# Next calculation: the centroid across the plasmon band

A long wavelength is often taken as licence to use the static centroid of the induced charge in surface-plasmon dispersion. But small $q$ does not mean low frequency, as a hard-wall hydrodynamic electron gas at $r_s=4$ shows.

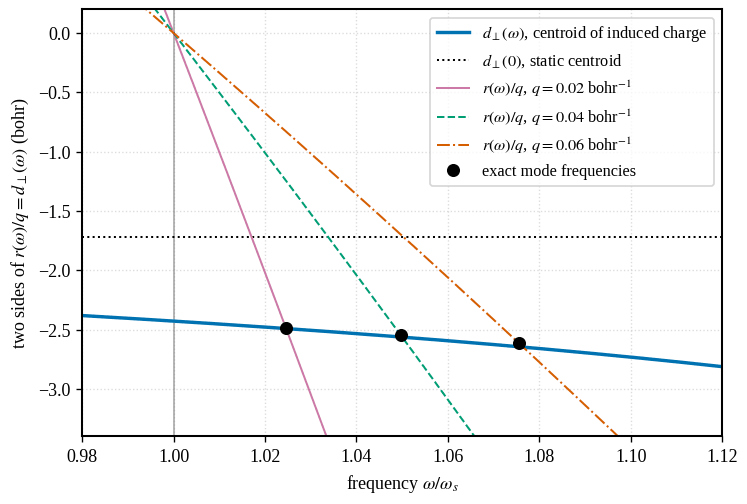

Without retardation, modes lie near the crossings of $r/q$ with $d_\perp(\omega)$, where $r=1-\omega^2/\omega_s^2$ and $d_\perp$ is the $q=0$ centroid measured from the jellium edge. Find where the orange line meets the dotted static level, then drop straight down: you land on the black dot of a different wavevector.

Smaller $q$ does not cure this. The lines steepen and their crossings slide towards the grey vertical, where the two levels are still about $-1.7$ and $-2.4$ bohr. The static choice therefore keeps only $1.7/2.4\approx0.7$ of the initial slope.

**Question.** The blue curve also tilts, so each mode samples its own centroid. Does this explain the nonlinear dispersion of self-consistent LDA jellium? There the centroid lies outside the edge and is complex. At $q=0.020$ bohr$^{-1}$, the linear law with $d_\perp(\omega_s)$ gives a damping of 0.0042 Ha, against 0.0030 Ha from the full response.

**Calculation.**

1. Compute the LDA $d_\perp$ at $q=0$ for real frequencies from 0.145 to 0.157 Ha, with imaginary part 0.004 Ha.
2. Continue it to the lower half-plane, varying the fit to measure the continuation error.
3. Solve $r(\omega)=q\,d_\perp(\omega)$ for complex $\omega$ at $q=0.005$ to $0.020$ bohr$^{-1}$, and compare with the full unretarded poles.

**Decision.** If the roots match the poles, $q=0$ calculations suffice over this range. A mismatch beyond numerical error calls for finite-$q$ corrections to the surface response. The hydrodynamic gas already has them: its rightmost dot sits slightly above the blue curve. A centroid uncertainty of 0.02 bohr shifts the root by only about $3\times10^{-5}$ Ha at the largest $q$, so continuation error is the one to watch.